# Landau damping of magnons and paramagnons, with a film inside a nonmagnetic metal

A magnon in a metal decays when it can flip an electron from the majority to the minority band. This tutorial derives the decay rate twice and applies it to a model ferromagnetic sheet embedded in a free-electron metal.

## Model and result

The bands are parabolic with mass $m$, and the temperature is zero:

$$\varepsilon_{k\uparrow}=\frac{\hbar^2k^2}{2m}-\frac{\Delta}{2},\qquad \varepsilon_{k\downarrow}=\frac{\hbar^2k^2}{2m}+\frac{\Delta}{2}.$$

The Fermi spheres have radii $k_\uparrow\ge k_\downarrow>0$. Let $S^+=\psi_\uparrow^\dagger\psi_\downarrow$ and $S^-=\psi_\downarrow^\dagger\psi_\uparrow$ be spin densities. A transverse field $h$ enters as $-(hS^-e^{-i\omega t}+\text{h.c.})$ per volume, with $\omega>0$, and $\chi=\langle S^+\rangle/h$. For independent electrons, per volume $V$,

$$\chi_0=\frac1V\sum_{\mathbf k}\frac{f_{\mathbf k\uparrow}-f_{\mathbf k+\mathbf q\downarrow}}{\varepsilon_{\mathbf k+\mathbf q\downarrow}-\varepsilon_{\mathbf k\uparrow}-\hbar\omega-i0^+}.$$

A contact repulsion $Un_\uparrow n_\downarrow$ ($U$ is an energy times a volume) adds the mean field $U\langle S^+\rangle$ to $h$. Hence

$$\chi=\frac{\chi_0}{1-U\chi_0},\qquad \Delta=Un_s,\qquad n_s=n_\uparrow-n_\downarrow .$$

The results are:

1. Where both Fermi spheres contribute, $\mathrm{Im}\,\chi_0=\dfrac{m^2\omega}{4\pi\hbar^3q}$, independent of $\Delta$.
2. A magnon with $\chi\simeq Z/(\hbar\omega_q-\hbar\omega)$ acquires the energy half-width $\gamma_q=ZU^2\,\mathrm{Im}\,\chi_0$.
3. For $\Delta=0$, near the instability $UN=1$, the response relaxes at
$$\Gamma_q=\frac2\pi v_Fq\left(1-UN+\frac{q^2}{12k_F^2}\right).$$

Here $N=mk_F/(2\pi^2\hbar^2)$ is the density of states per spin and volume, and $v_F=\hbar k_F/m$.

## Derivation 1: planes in momentum space and poles

**Absorption.** The imaginary part contains $\pi\,\delta(\varepsilon_{\mathbf k+\mathbf q\downarrow}-\varepsilon_{\mathbf k\uparrow}-\hbar\omega)$. It fixes the component of $\mathbf k$ along $\mathbf q$ to

$$\kappa=\frac{m(\hbar\omega-\Delta)}{\hbar^2q}-\frac q2$$

and contributes the factor $m/(\hbar^2q)$. The plane at $\kappa$ cuts the majority sphere in a disc of area $\pi(k_\uparrow^2-\kappa^2)$. The final states cut the minority sphere in a disc of area $\pi[k_\downarrow^2-(\kappa+q)^2]$. If both discs exist,

$$\mathrm{Im}\,\chi_0=\frac{m}{8\pi\hbar^2q}\left[k_\uparrow^2-k_\downarrow^2+2\kappa q+q^2\right].$$

Since $k_\uparrow^2-k_\downarrow^2=2m\Delta/\hbar^2$ and $2\kappa q+q^2=2m(\hbar\omega-\Delta)/\hbar^2$, the splitting cancels. The bracket is $2m\omega/\hbar$, which gives result 1.

**Magnon.** Let $\omega_q$ solve $1-U\,\mathrm{Re}\,\chi_0=0$, and let $\chi_0'=\partial\,\mathrm{Re}\,\chi_0/\partial\omega$ at that frequency. To first order,

$$1-U\chi_0\simeq-U\chi_0'(\omega-\omega_q)-iU\,\mathrm{Im}\,\chi_0 .$$

The pole lies at $\omega=\omega_q-i\,\mathrm{Im}\,\chi_0/\chi_0'$. At the pole the numerator of $\chi$ is $1/U$ to leading order, so $Z=\hbar/(U^2\chi_0')$. Therefore $\gamma_q=\hbar\,\mathrm{Im}\,\chi_0/\chi_0'=ZU^2\,\mathrm{Im}\,\chi_0$. For $q\to0$, $\chi_0=n_s/(\Delta-\hbar\omega)$ gives $Z=n_s$.

**Paramagnon.** Set $\Delta=0$ and $\omega=0$. Relabelling the second occupation term and integrating over discs, with $x=\kappa/k_F$ and $y=q/2k_F$, gives the principal value

$$\mathrm{Re}\,\chi_0=\frac{N}{4y}\,\mathrm P\!\!\int_{-1}^{1}\frac{1-x^2}{x+y}\,dx
=N\left[\frac12+\frac{1-y^2}{4y}\ln\left|\frac{1+y}{1-y}\right|\right].$$

For small $y$ this is $N(1-y^2/3)=N(1-q^2/12k_F^2)$. Result 1 can be written as $\mathrm{Im}\,\chi_0=\pi N\omega/(2v_Fq)$. The real part is even in $\omega$, so to first order in $\omega$ the pole condition is

$$1-UN\left(1-\frac{q^2}{12k_F^2}\right)-i\,UN\frac{\pi\omega}{2v_Fq}=0 .$$

Its root is $\omega=-i\Gamma_q$ with

$$\Gamma_q=\frac2\pi v_Fq\left(\frac1{UN}-1+\frac{q^2}{12k_F^2}\right).$$

To first order in $1-UN$, this is result 3. The root is purely imaginary: the disturbance decays without oscillation.

## Derivation 2: real space, counting quanta and time lag

**Absorption.** The spatial spectral density of spin $\sigma$ at energy $E$ is

$$\rho_\sigma(r,E)=\frac{m}{2\pi^2\hbar^2}\,\frac{\sin k_\sigma(E)\,r}{r}.$$

At low frequency, the spin-flip transitions start in a window $\hbar\omega$ below the Fermi energy $E_F$. Thus

$$\mathrm{Im}\,\chi_0(r,\omega)=\pi\hbar\omega\,\rho_\uparrow(r,E_F)\,\rho_\downarrow(r,E_F).$$

Its Fourier transform needs

$$\frac{4\pi}{q}\int_0^\infty\frac{\sin qr\,\sin k_\uparrow r\,\sin k_\downarrow r}{r}\,dr=\frac{\pi^2}{q},\qquad k_\uparrow-k_\downarrow<q<k_\uparrow+k_\downarrow .$$

To see this, write the triple product as one quarter of three sines with positive arguments minus a fourth, and use $\int_0^\infty \sin(ar)\,dr/r=\pi/2$ for $a>0$. The prefactor $\pi\hbar\omega\,m^2/(4\pi^4\hbar^4)$ then gives result 1. The inequality is the low-frequency condition for entering the continuum.

**Magnon.** An isolated pole of residue $Z$ is the response of an oscillator with $S^+=\sqrt Z\,b$. In a coherent state, a magnon density $n_m$ therefore carries $|\langle S^+\rangle|^2=Zn_m$. Its mean field $h=U\langle S^+\rangle$ flips electrons. By Fermi's golden rule, the net rate per volume is $(2/\hbar)|h|^2\,\mathrm{Im}\,\chi_0$. Each flip removes one magnon:

$$\frac{dn_m}{dt}=-\frac2\hbar ZU^2\,\mathrm{Im}\,\chi_0\;n_m .$$

The amplitude decays at half this rate, which is $\gamma_q/\hbar$. This is result 2.

**Paramagnon.** For $\Delta=0$ the static response in real space pairs $\rho$ with its Hilbert transform,

$$\mathrm P\!\!\int\frac{\rho(r,E')}{E'-E}\,dE'=\frac{m\cos kr}{2\pi\hbar^2r}.$$

The product gives $\sin 2kr/r^2$. Its Fourier transform is a logarithm, and the sum over occupied energies becomes

$$\chi_s=\frac{m}{2\pi^2\hbar^2q}\int_0^{k_F}k\,\ln\left|\frac{2k+q}{2k-q}\right|dk
=N\left[\frac12+\frac{4k_F^2-q^2}{8k_Fq}\ln\left|\frac{2k_F+q}{2k_F-q}\right|\right].$$

For small $q$, $\chi_s=N(1-q^2/12k_F^2)$.

At low frequency $\chi_0=\chi_s+i\eta\omega$ with $\eta=\pi N/(2v_Fq)$. In time, $-i\omega$ is a derivative, so the spin density lags behind its field:

$$\langle S^+\rangle=\chi_sh-\eta\,\frac{dh}{dt}.$$

Without an external field, $h=U\langle S^+\rangle$, and

$$\frac{d\langle S^+\rangle}{dt}=-\frac{1-U\chi_s}{U\eta}\langle S^+\rangle .$$

Inserting $\chi_s$ and $\eta$, to first order in $1-UN$ and $q^2/k_F^2$, gives result 3.

## Damping through the surrounding metal

Let the film precess uniformly through its thickness, with in-plane wave vector $Q$ and areal spin imbalance $\Sigma$. Treat it as a sheet at $z=0$ inside a free-electron gas that extends on both sides. The sheet gives the electrons of this gas an exchange splitting $g\,\delta(z)$. When the film precesses, they feel the transverse field $(g/\Sigma)\langle S_f^+\rangle\delta(z)$, where $S_f^+$ is the film's areal spin density.

The sheet does not conserve the perpendicular wave vector $q_z$, so result 1 with $\Delta=0$ is summed over it. For $\omega\to0$ it applies up to total wave vector $2k_F$:

$$\int\frac{dq_z}{2\pi}\,\frac{m^2\omega}{4\pi\hbar^3\sqrt{Q^2+q_z^2}}=\frac{m^2\omega}{4\pi^2\hbar^3}\,\mathrm{arcosh}\frac{2k_F}{Q}.$$

Counting magnons per area, with $\Sigma$ in place of $Z$ and $g/\Sigma$ in place of $U$, gives to second order in $g$

$$\gamma_Q=\frac{g^2}{\Sigma}\,\frac{m^2\omega}{4\pi^2\hbar^3}\,\mathrm{arcosh}\frac{2k_F}{Q},\qquad 0<Q<2k_F .$$

If $g$ and the spin density are fixed, doubling the film thickness doubles $\Sigma$ and halves the width at the same $\omega$ and $Q$.

Take these assumed model parameters: $m$ equal to the free-electron mass, $k_F=$ 14 nm⁻¹, $g=$ 0.3 eV nm and $\Sigma=$ 80 nm⁻². For a magnon of energy 100 meV at $Q=$ 5 nm⁻¹:

| Quantity | Model value |
|---|---|
| Half-width $\gamma_Q$ | 1.18 meV |
| Ratio $\gamma_Q/\hbar\omega$ | 1.18 % |
| Decay time of the magnon number, $\hbar/2\gamma_Q$ | 278 fs |

For a paramagnetic metal with the same $m$ and $k_F$ and an assumed $UN=$ 0.98, result 3 gives $\hbar\Gamma_q=$ 13.9 meV at $q=$ 1 nm⁻¹.

Summing result 1 over $q_z$ gives the film's half-width $\gamma_Q$, plotted here against $Q$ for $\Sigma=$ 80 nm⁻² and for twice that value, with the magnon energy fixed at 100 meV, $k_F=$ 14 nm⁻¹, $g=$ 0.3 eV nm and $m$ equal to the free-electron mass. The width falls as $Q$ grows and tends to zero at $2k_F=$ 28 nm⁻¹, while doubling $\Sigma$ halves it at every $Q$.

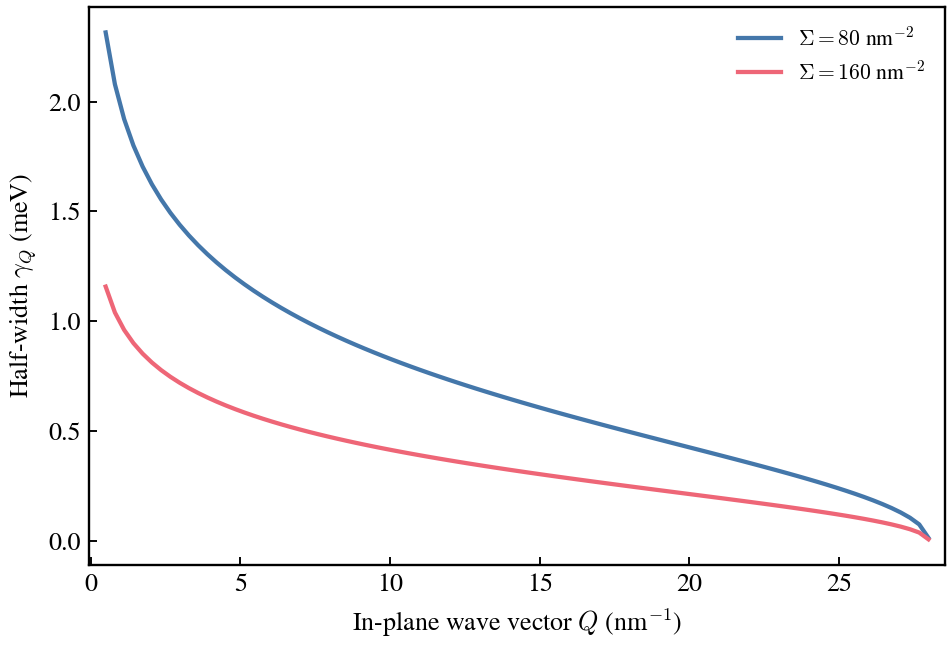

## What each route assumes

Both routes assume parabolic bands of equal mass, zero temperature and a contact interaction in mean field. Result 3 also requires small $1-UN$, small $q/k_F$ and a paramagnetic state, $UN<1$.

- **Derivation 1** obtains result 1 at finite $\omega$, provided $|\kappa|<k_\uparrow$ and $|\kappa+q|<k_\downarrow$. Its magnon width is first order in $\mathrm{Im}\,\chi_0$ and assumes that $\chi_0$ varies linearly near the pole.
- **Derivation 2** obtains result 1 to first order in $\omega$, with $q$ strictly between $k_\uparrow-k_\downarrow$ and $k_\uparrow+k_\downarrow$. Its magnon width assumes independent magnons in a coherent state and a flip rate given by the golden rule. Its paramagnon rate assumes a field that changes slowly enough for the first-order lag.

The formula for $\gamma_Q$ adds the sheet geometry, uniform precession across the film, low frequency and second order in $g$.